Temperature ladder of a stacked nanosheet transistor: limits and scaling

1. The model

A stack has N nanosheets above a bottom dielectric isolation layer. Count them upward, j = 1 … N, and let T_j be the steady temperature rise of sheet j above the base. The premises are:

• Each sheet is isothermal and receives the same heating power p.
• Neighbouring sheets are linked by a thermal resistance r. The link from sheet 1 through the isolation layer to the base has the same value r.
• Each sheet is also linked to source and drain, which sit at base temperature. Rs is the resistance of these two side paths in parallel.
• The top sheet has no link upward, and r and Rs do not depend on temperature.

Pause: write the heat balance of an inner sheet before reading on.

The power p leaves through three paths:

p = T_j/Rs + (T_j − T_(j−1))/r + (T_j − T_(j+1))/r, with T_0 = 0.

For the top sheet the last term is absent. The same equation covers it if a fictitious sheet N+1 is given the temperature T_(N+1) = T_N.

2. Dimensional analysis

Pause: how many dimensionless groups can the answer contain?

The dimensional quantities are T_j, p, r and Rs. They are built from two units, kelvin and watt, so two groups remain, beside the pure numbers N and j:

T_j/(p Rs) = f(ρ, N, j), with ρ = r/Rs.

The rise is therefore proportional to p at fixed r and Rs. Power has no crossover of its own; every crossover lies in ρ, N or j.

To find f, write T_j = p Rs (1 − u_j). The balance becomes

u_(j+1) + u_(j−1) = (2 + ρ) u_j, with u_0 = 1 and u_(N+1) = u_N.

The solutions are exponentials e^(±mj) with 2 cosh m = 2 + ρ. The upper condition makes u symmetric about j = N + ½, and u_0 = 1 sets its size. Hence

T_j = p Rs {1 − cosh[m(N + ½ − j)] / cosh[m(N + ½)]}, cosh m = 1 + r/(2Rs).

Since cosh m − 1 = 2 sinh²(m/2), an equivalent form is m = 2 arsinh(√ρ/2). The cosh in the numerator falls as j rises to N, so the top sheet is the hottest, and every rise stays below p Rs.

3. Small r, or large Rs: the series ladder

Pause: if the side paths carry almost nothing, how much heat crosses link k, counted from the base?

All heat from sheets k to N crosses it, which is (N + 1 − k)p. Adding the temperature drops over links 1 to j gives

T_j ≈ p r j(2N + 1 − j)/2, and for the top sheet T_N ≈ p r N(N + 1)/2.

Rs has dropped out. Doubling N at fixed p multiplies this top rise by 2(2N + 1)/(N + 1), which tends to 4 for a tall stack.

Pause: the side paths now remove a little heat. With what weight does heat removed at sheet k cool the top?

That heat would have crossed k links on its way down, so each removed watt lowers the top by k r. To leading order sheet k loses p r k(2N + 1 − k)/(2Rs). The top therefore falls by

(p r²/Rs) Σ k²(2N + 1 − k)/2 = (p r²/Rs) N(N + 1)(5N² + 5N + 2)/24,

with the sum running from k = 1 to N. Dividing by the leading rise gives

T_N ≈ p r [N(N + 1)/2] [1 − ρ(5N² + 5N + 2)/12].

The condition for this regime is that the correction be small: ρ(5N² + 5N + 2)/12 ≪ 1. For a tall stack this means ρN² ≪ 1, a stricter demand than ρ ≪ 1.

Check with N = 1. The two paths are then in parallel, T_1 = p r Rs/(r + Rs) = p r(1 − ρ + …), and the formula gives the same factor 1 − ρ.

4. Large r, or small Rs: sheets on their own

Pause: what does each sheet reach when the vertical links are nearly open?

It reaches p Rs. To find the approach to this value, set q = e^(−m). Then q + 1/q = 2 + ρ, which gives q = 1/ρ − 2/ρ² + …, and the solution reads

u_j = [q^j + q^(2N+1−j)] / [1 + q^(2N+1)].

Below the top sheet the second term in the numerator does not enter the first two orders. At the top it contributes a factor 1 + q. Therefore

j < N: T_j ≈ p Rs [1 − ρ^(−j)(1 − 2j/ρ)]
j = N: T_N ≈ p Rs [1 − ρ^(−N)(1 − (2N − 1)/ρ)].

The leading deficit shrinks by a factor Rs/r for each sheet farther from the base. In this regime the base chiefly cools sheet 1. The bracketed corrections require ρ ≫ 2N.

5. Few sheets and many sheets

The smallest stack, N = 1, is the parallel pair of section 3. At the other end, hold r and Rs fixed and let N grow.

Pause: will sheet j in a finite stack be warmer or cooler than sheet j in an endless one?

Subtracting q^j from u_j gives an exact difference:

u_j − e^(−mj) = 2 sinh(mj) e^(−m(2N+1)) / [1 + e^(−m(2N+1))].

It is positive, so the finite stack is cooler: it lacks the heated sheets above. For m(2N + 1) ≫ 1,

T_j ≈ p Rs [1 − e^(−mj) − 2 sinh(mj) e^(−m(2N+1))] at fixed j,
T_N ≈ p Rs [1 − (1 + e^(−m)) e^(−mN)] at the top.

The influence of the base thus decays over 1/m sheets. For small ρ, expanding the arsinh gives m ≈ √ρ(1 − ρ/24), so this depth is about √(Rs/r) sheets.

The lowest sheet of a tall stack gains a middle regime. If 1/N² ≪ ρ ≪ 1, the endless-stack formula at j = 1 gives

T_1 ≈ p √(r Rs) (1 − √ρ/2).

Its rise follows p r N at small ρ, then p√(r Rs), then p Rs. Equating neighbouring forms puts its two crossovers at ρ = 1/N² and ρ = 1.

6. Where the top sheet crosses over

Pause: equate the two leading forms for the top sheet and solve for r.

p r N(N + 1)/2 = p Rs gives

r_c = 2Rs/[N(N + 1)].

At fixed r and Rs the same equality defines a crossover height

N_c = [−1 + √(1 + 8Rs/r)]/2.

How far has the top risen at r = r_c? For N = 1 it stands at ½ of p Rs. For N → ∞, m(N + ½) → √2 and m/2 → 0, so the fraction tends to 1 − 1/cosh √2 = 0.541. For N = 3 it is 0.533.

7. Numbers for a model stack

Take N = 3 sheets, with assumed values p = 5 × 10⁻⁶ W per sheet, r = 10⁶ K/W and Rs = 4 × 10⁶ K/W. The results belong to this model stack.

Pause: compute ρ and r_c, and decide on which side of the crossover the stack lies.

ρ = 0.250
r_c = 6.67 × 10⁵ K/W
N_c = 2.37
m = 0.495
ceiling p Rs = 20 K

Here r exceeds r_c and N exceeds N_c, while ρ is still below 1. The full formula gives

sheet 1: 7.18 K
sheet 2: 11.2 K
sheet 3: 12.9 K

The heat entering the base through the isolation layer is T_1/r, a fraction 0.479 of the total Np. The side paths take the rest.

Would the series ladder have served? Its leading top rise is 30 K, above the ceiling p Rs. Its correction factor is −0.292, a negative number, so the small-r expansion cannot be used here. The large-r expansion needs ρ ≫ 2N and is not available either. This stack calls for the full cosh formula.

The temperature rise T_3 of the top sheet is plotted against the link resistance r, with N = 3, p = 5 × 10⁻⁶ W per sheet and Rs = 4 × 10⁶ K/W held fixed. The full formula follows the series ladder at small r and levels off towards the ceiling p Rs at large r. The two limiting lines cross at r_c, where the full curve lies well below both.

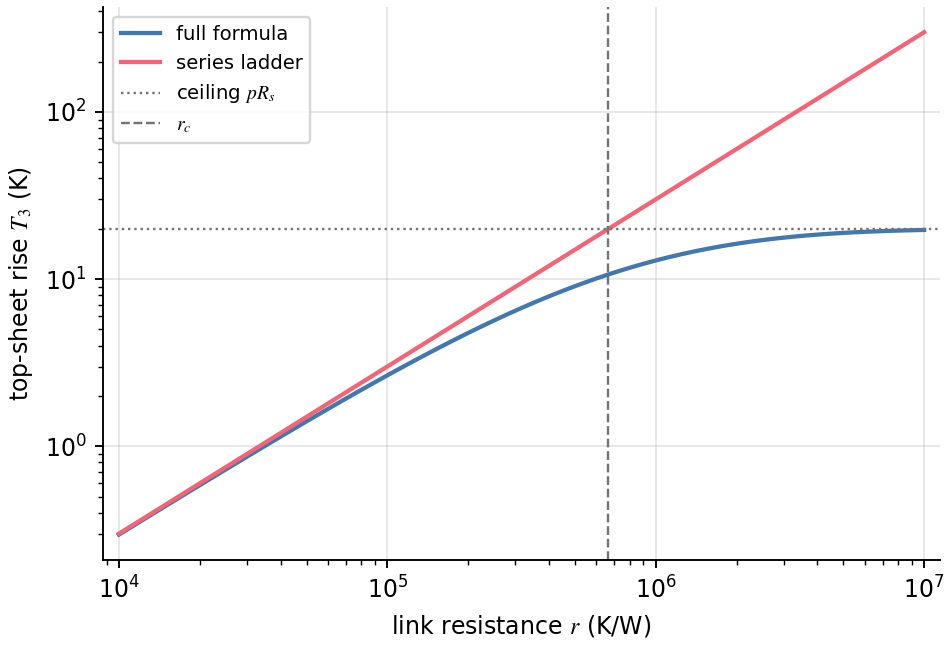

Now move r alone to two other assumed values, so that each expansion can be tried.

Low link resistance, r = 10⁴ K/W, top sheet:
leading form 0.3000 K
with correction 0.2961 K
full formula 0.2962 K

High link resistance, r = 4 × 10⁷ K/W, lowest sheet:
leading form 18.00 K
with correction 18.40 K
full formula 18.32 K

In both cases the correction brings the estimate closer to the full result.

8. A last prediction: fixed total power

Suppose the total power P is fixed and shared equally, so p = P/N. Does a second sheet cool the hottest point?

Two effects compete. Each sheet receives less heat, but the new top sheet is farther from the base. Solving the balances for one and two sheets gives

one sheet: T_1 = P Rs ρ/(1 + ρ)
two sheets: T_2 = (P Rs/2)(3ρ + ρ²)/(1 + 3ρ + ρ²).

The second exceeds the first when (3 + ρ)(1 + ρ) > 2(1 + 3ρ + ρ²), which reduces to ρ² + 2ρ < 1. The boundary is

ρ = √2 − 1 = 0.414.

Below it, the second sheet makes the hottest point hotter; above it, cooler.

The model stack with its original r lies below this boundary. With P held at 1.50 × 10⁻⁵ W, the top rise is 12 K for one sheet, 13.4 K for two and 12.9 K for three. The second sheet raises the peak, and the third lowers it again, though not to the one-sheet value.